# Velocity memory and the backward Kolmogorov equation

The backward Kolmogorov equation and its boundary conditions rest on the premise that position is a Markov variable: once we know where a particle is, its past tells us nothing more about its future. A hole that keeps its velocity for a finite time violates this premise. We locate the step that uses it, drop it in a two-velocity model, and compute the change in the time a hole takes to cross a graded SiGe base.

## Where the assumption enters

Let the transition density $p(x,t|y,s)$ obey, in a fixed smooth domain $\Omega$,

$$\partial_t p=-\partial_iJ_i,\qquad J_i=A_ip-\partial_j(D_{ij}p).$$

Repeated indices are summed, the coefficients are smooth and independent of time, $D_{ij}$ is symmetric and positive definite, and $n$ is the outward normal. For a function $\phi$ of the final point, define

$$u(y,s)=\int_\Omega \phi(x)\,p(x,t|y,s)\,dx .$$

With $\phi=1$, $u$ is the probability of still being in $\Omega$ at time $t$. With a delta function for $\phi$, it is the transition density as a function of its initial point.

Take an ensemble with density $p(y,s)$ at an intermediate time $s$. **The Markov premise assigns the same expectation $u(y,s)$ to every member found at $y$, however it arrived there.** The ensemble average of $\phi$ at time $t$ is then $\int_\Omega u\,p\,dy$, which is the Chapman–Kolmogorov relation. This average does not depend on the choice of $s$. Differentiating in $s$, inserting the forward equation and integrating by parts twice gives

$$0=\int_\Omega p\,\big(\partial_su+A_i\partial_iu+D_{ij}\partial_i\partial_ju\big)\,dy-\oint\big(u\,J\cdot n+p\,n_iD_{ij}\partial_ju\big)\,dS. \tag{1}$$

The density may be concentrated near any interior point, so the first bracket vanishes:

$$-\partial_su=A_i(y)\,\partial_iu+D_{ij}(y)\,\partial_i\partial_ju. \tag{2}$$

The surface term must then vanish for every density that meets the forward boundary condition. At a reflecting or radiating wall the value of $p$ is free, and at an absorbing wall $J\cdot n$ is free. This fixes the adjoint conditions:

| Wall | Forward | Backward |
|---|---|---|
| Reflecting | $J\cdot n=0$ | $n_iD_{ij}\partial_ju=0$ |
| Radiating | $J\cdot n=kp$ | $n_iD_{ij}\partial_ju=-ku$ |
| Absorbing | $p=0$ | $u=0$ |

The absorbing wall is the limit $k\to\infty$ of the radiating one.

## The base with the assumption in place

Our model of a pnp base is the interval $0<y<W$. The germanium grading is assumed to lower the potential energy of a hole linearly, by $\Delta E_g>0$ from emitter to collector, so the built-in field is $\Delta E_g/(qW)$ for a hole of charge $q$. The mobility $\mu$ is uniform, the holes are nondegenerate and independent, and there is no recombination. With the Einstein relation,

$$A=\frac{\mu\,\Delta E_g}{qW},\qquad D=\frac{\mu k_BT}{q},\qquad \eta=\frac{AW}{D}=\frac{\Delta E_g}{k_BT},\qquad t_D=\frac{W^2}{D}.$$

The hole starts at the emitter edge $y=0$, which reflects. The collector edge $y=W$ removes every hole that reaches it.

Write $\theta=t-s$ for the elapsed time, so that $-\partial_s=\partial_\theta$, and let a prime denote $\partial_y$. For $\phi=1$ the exit time has density $-\partial_\theta u$, and its first two moments are

$$M_1(y)=\int_0^\infty u\,d\theta,\qquad M_2(y)=2\int_0^\infty\theta\,u\,d\theta .$$

Integrating (2) over $\theta$, from $u=1$ to $u=0$, gives $DM_1''+AM_1'=-1$. With $M_1'(0)=0$,

$$M_1'(y)=-\frac{1-e^{-\eta y/W}}{A}. \tag{3}$$

The absorbing condition $M_1(W)=0$ then yields the mean transit time

$$t_0=t_D\,g_0,\qquad g_0=\frac{\eta-1+e^{-\eta}}{\eta^2}. \tag{4}$$

## Dropping the assumption

Let the hole move with velocity $+v$ or $-v$. At random instants, occurring at rate $1/\tau$, its direction is drawn afresh with probabilities $(1\pm a)/2$. A hole moving in direction $\pm$ therefore reverses at the rate $\lambda_\pm=(1\mp a)/(2\tau)$, and the model requires $|a|\le1$. Position and direction together form a Markov process. Their densities obey

$$\partial_tf_\pm\pm v\,\partial_xf_\pm=\mp(\lambda_+f_+-\lambda_-f_-).$$

For $p=f_++f_-$ and $J=v(f_+-f_-)$, the sum and difference of these equations are

$$\partial_tp=-\partial_xJ,\qquad \tau\,\partial_tJ+J=av\,p-v^2\tau\,\partial_xp .$$

The steady flux law agrees with that of the diffusion description if $av=A$ and $v^2\tau=D$. We fix the remaining freedom by equipartition, $m^*v^2=k_BT$, with $m^*$ the effective mass. Then

$$v=\sqrt{\frac{k_BT}{m^*}},\qquad \tau=\frac{m^*\mu}{q},\qquad \ell=v\tau=\frac{D}{v},\qquad \varepsilon=\frac{\ell}{W}.$$

Here $\ell$ is the distance flown in one memory time. It follows that $\tau/t_D=\varepsilon^2$ and $a=\eta\varepsilon$.

The expectation now depends on the initial direction, so there are two functions $u_\pm$. The quantity independent of $s$ is $\int_0^W(f_+u_++f_-u_-)\,dy$. Repeating the argument that led to (1), with one integration by parts, gives

$$\partial_\theta u_\pm=\pm v\,u_\pm'+\lambda_\pm(u_\mp-u_\pm),\qquad \big[v(f_+u_+-f_-u_-)\big]_0^W=0 .$$

Introduce $U=(u_++u_-)/2$, the expectation for a start with both directions equally likely, and $w=(u_+-u_-)/2$. The function $w$ measures the dependence on direction that the Markov premise excludes. The backward equations become

$$\partial_\theta U=v\,w'+\frac{a}{\tau}\,w,\qquad (1+\tau\partial_\theta)\,w=\ell\,U'. \tag{5}$$

Applying $1+\tau\partial_\theta$ to the first and using the second gives the replacement for (2):

$$\tau\,\partial_\theta^2U+\partial_\theta U=AU'+DU''. \tag{6}$$

### The walls

Let a wall send back a fraction $r$ of the holes that reach it. The density leaving the wall is $r$ times the density arriving, so with $n=\pm1$

$$Jn=kp,\qquad k=v\,\frac{1-r}{1+r}.$$

The forward condition keeps the radiation form, but $k$ is now bounded by $v$. A wall that removes every hole has $r=0$ and $k=v$. The density there does not vanish, because holes of finite speed must be present to carry the flux.

The boundary term can be rewritten as $v(f_+u_+-f_-u_-)=JU+vpw$. It vanishes for arbitrary $p$ if

$$n\,v\,w=-kU. \tag{7}$$

Applying $1+\tau\partial_\theta$ and using (5) turns this into the corrected adjoint condition

$$n\,DU'=-k\,(1+\tau\partial_\theta)\,U. \tag{8}$$

At the emitter $r=1$, so $w(0)=0$ and $U'(0)=0$. A hole starting there has the same expectation for either initial direction.

### The first correction

Hold $\eta$ fixed and consider solutions that vary on the scales $W$ and $t_D$. With $\xi=y/W$ and $\vartheta=\theta/t_D$, equation (6) and the collector condition read

$$\varepsilon^2\partial_\vartheta^2U+\partial_\vartheta U=\eta\,\partial_\xi U+\partial_\xi^2U,\qquad (1+\varepsilon^2\partial_\vartheta)\,U=-\varepsilon\,\partial_\xi U\quad\text{at }\xi=1 .$$

The differential equation has no term of first order in $\varepsilon$. The boundary condition has one, and to that order

$$U(W)+\ell\,U'(W)=0 .$$

**The first correction replaces the absorbing wall by a radiating wall with $k=v$.** Equivalently, the linear extrapolation of $U$ reaches zero a distance $\ell$ beyond the collector edge. To the same order (5) gives $w=\ell U'$, so $u_\pm(y)=U(y\pm\ell)$: knowing the direction is worth a head start of one flight length.

## Mean transit time

The moments can be found without expanding in $\varepsilon$. Define $M_1$ and $M_2$ as before with $U$ in place of $u$, and let $N_1$ and $N_2$ be the same integrals of $w$. Initially $U=1$ and $w=0$, so integrating (5) over $\theta$ gives

$$-1=vN_1'+\frac{a}{\tau}N_1,\qquad N_1=\ell M_1'.$$

Hence $DM_1''+AM_1'=-1$ with $M_1'(0)=0$, and the slope (3) is unchanged. At the collector, (7) requires $M_1(W)=-\ell M_1'(W)$. This adds the same constant $\Delta t$ to the mean time from every starting point:

$$\bar t=M_1(0)=t_0+\Delta t,\qquad \Delta t=t_D\,\varepsilon\,g_1=\frac{W}{v}\,g_1,\qquad g_1=\frac{1-e^{-\eta}}{\eta}. \tag{9}$$

Within the model, the series for the mean therefore ends at first order. The relative correction is $\delta=\Delta t/t_0=\varepsilon\,g_1/g_0$. To bound it, write

$$g_1=\int_0^1e^{-\eta\xi}\,d\xi,\qquad g_0=\int_0^1(1-\xi)\,e^{-\eta\xi}\,d\xi .$$

The ratio $g_0/g_1$ equals $1-\langle\xi\rangle$, where the average is taken with the weight $e^{-\eta\xi}$. For $\eta>0$ the weight decreases, so $0<\langle\xi\rangle<1/2$ and

$$\varepsilon<\delta<2\varepsilon .$$

The upper bound is approached as the grading vanishes. At fixed width, grading thus reduces the relative error of (4) by less than a factor of two.

## Spread of the transit time

The time derivatives that (6) and (8) add leave the mean unaffected, but they enter the second moment. Multiplying (5) by $2\theta$ and integrating gives

$$-2M_1=vN_2'+\frac{a}{\tau}N_2,\qquad N_2=\ell\,(M_2+2\tau M_1)'.$$

Set $Q=M_2+2\tau[M_1-M_1(W)]$. These equations and (7) become

$$DQ''+AQ'=-2M_1,\qquad Q'(0)=0,\qquad DQ'(W)=-vQ(W).$$

This is the second-moment problem of (2) with a radiating wall of $k=v$. The variance of that diffusion problem, $V=Q-M_1^2$, obeys

$$DV''+AV'=-2D\,(M_1')^2,\qquad V'(0)=0,\qquad V(W)=(\Delta t)^2-\ell\,V'(W).$$

Inserting (3) and using the integrating factor $e^{\eta\xi}$,

$$V'=-\frac{2t_D^2}{W\eta^3}\left(1-e^{-2\eta\xi}-2\eta\xi\,e^{-\eta\xi}\right).$$

A second integration gives $V(0)=t_D^2\,(c_0+\varepsilon c_1+\varepsilon^2g_1^2)$, where

$$c_0=\frac{2\eta-5+4(1+\eta)e^{-\eta}+e^{-2\eta}}{\eta^4},\qquad c_1=\frac{2\,(1-e^{-2\eta}-2\eta e^{-\eta})}{\eta^3}.$$

By the definition of $Q$, $M_2(0)=Q(0)-2\tau t_0$. The variance of the transit time is therefore

$$\sigma^2=V(0)-2\tau t_0=t_D^2\,(c_0+\varepsilon c_1+\varepsilon^2c_2),\qquad c_2=g_1^2-2g_0. \tag{10}$$

The case $a=1$, or $\varepsilon=1/\eta$, checks both results. A hole moving toward the collector then never reverses, and (9) and (10) reduce to $\bar t=W/v$ and $\sigma^2=0$, as free flight requires.

## Size of the correction in the graded base

Take $T$ = 300 K and $W$ = 30 nm. The assumed parameters of the model are $\Delta E_g$ = 75 meV, $\mu$ = 200 cm²/(V s) and $m^*$ = 0.3 electron masses. The numbers below belong to this two-velocity model and are not measured properties of SiGe.

These inputs give $D$ = 5.17 cm²/s, $v$ = 123 nm/ps, $\tau$ = 34.1 fs and $\ell$ = 4.20 nm. The dimensionless parameters are $\eta$ = 2.90, $\varepsilon$ = 0.140 and $a$ = 0.406. The condition $a\le1$ holds for widths of at least $\eta\ell$ = 12.2 nm.

The absorbing wall gives $t_0$ = 0.405 ps. Velocity memory adds $\Delta t$ = 0.0794 ps, for a mean of 0.484 ps. **The correction to the mean transit time is 19.6 %.** Without grading it would be 28.0 %.

The table varies the width at fixed $\Delta E_g$. Its last two columns are the first- and second-order terms of (10), relative to the variance $t_D^2c_0$ for the absorbing wall.

| $W$ (nm) | $\varepsilon$ | $t_0$ (ps) | $\delta$ (%) | $\varepsilon c_1/c_0$ (%) | $\varepsilon^2c_2/c_0$ (%) |
|---|---|---|---|---|---|
| 20 | 0.210 | 0.180 | 29.4 | 49.7 | −67.4 |
| 30 | 0.140 | 0.405 | 19.6 | 33.1 | −29.9 |
| 50 | 0.0840 | 1.12 | 11.8 | 19.9 | −10.8 |
| 100 | 0.0420 | 4.50 | 5.89 | 9.94 | −2.70 |

Since $\delta$ falls as $1/W$, bringing it below 5 % takes a base wider than 118 nm.

For the variance at $W$ = 30 nm, the second-order term cancels more than four fifths of the first-order term. The standard deviation is 0.267 ps from (2) with an absorbing wall, 0.318 ps from (2) with a radiating wall of $k=v$, and 0.271 ps from (10). At this width, changing the wall while keeping (2) reproduces the model's mean but moves the spread further from the model's value. Recovering the spread takes the term $-2\tau t_0$, which comes from the added time derivatives in (6) and (8).

The standard deviation of the transit time, in units of $t_D$, is plotted against the width at fixed $\eta$ = 2.90 and $\ell$ = 4.20 nm, starting from the free-flight limit $W$ = 12.2 nm, where the model's spread vanishes. The absorbing wall gives a constant, which the model crosses at $W$ = 27.1 nm because the two corrections in (10) cancel there, so the close agreement at 30 nm is accidental. The radiating wall overestimates the spread at every width but approaches the model as the base widens.

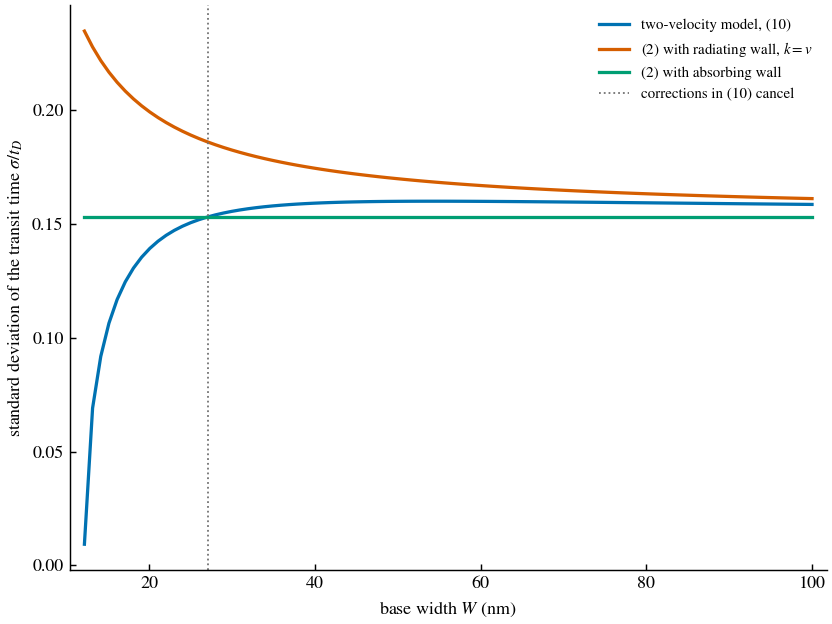

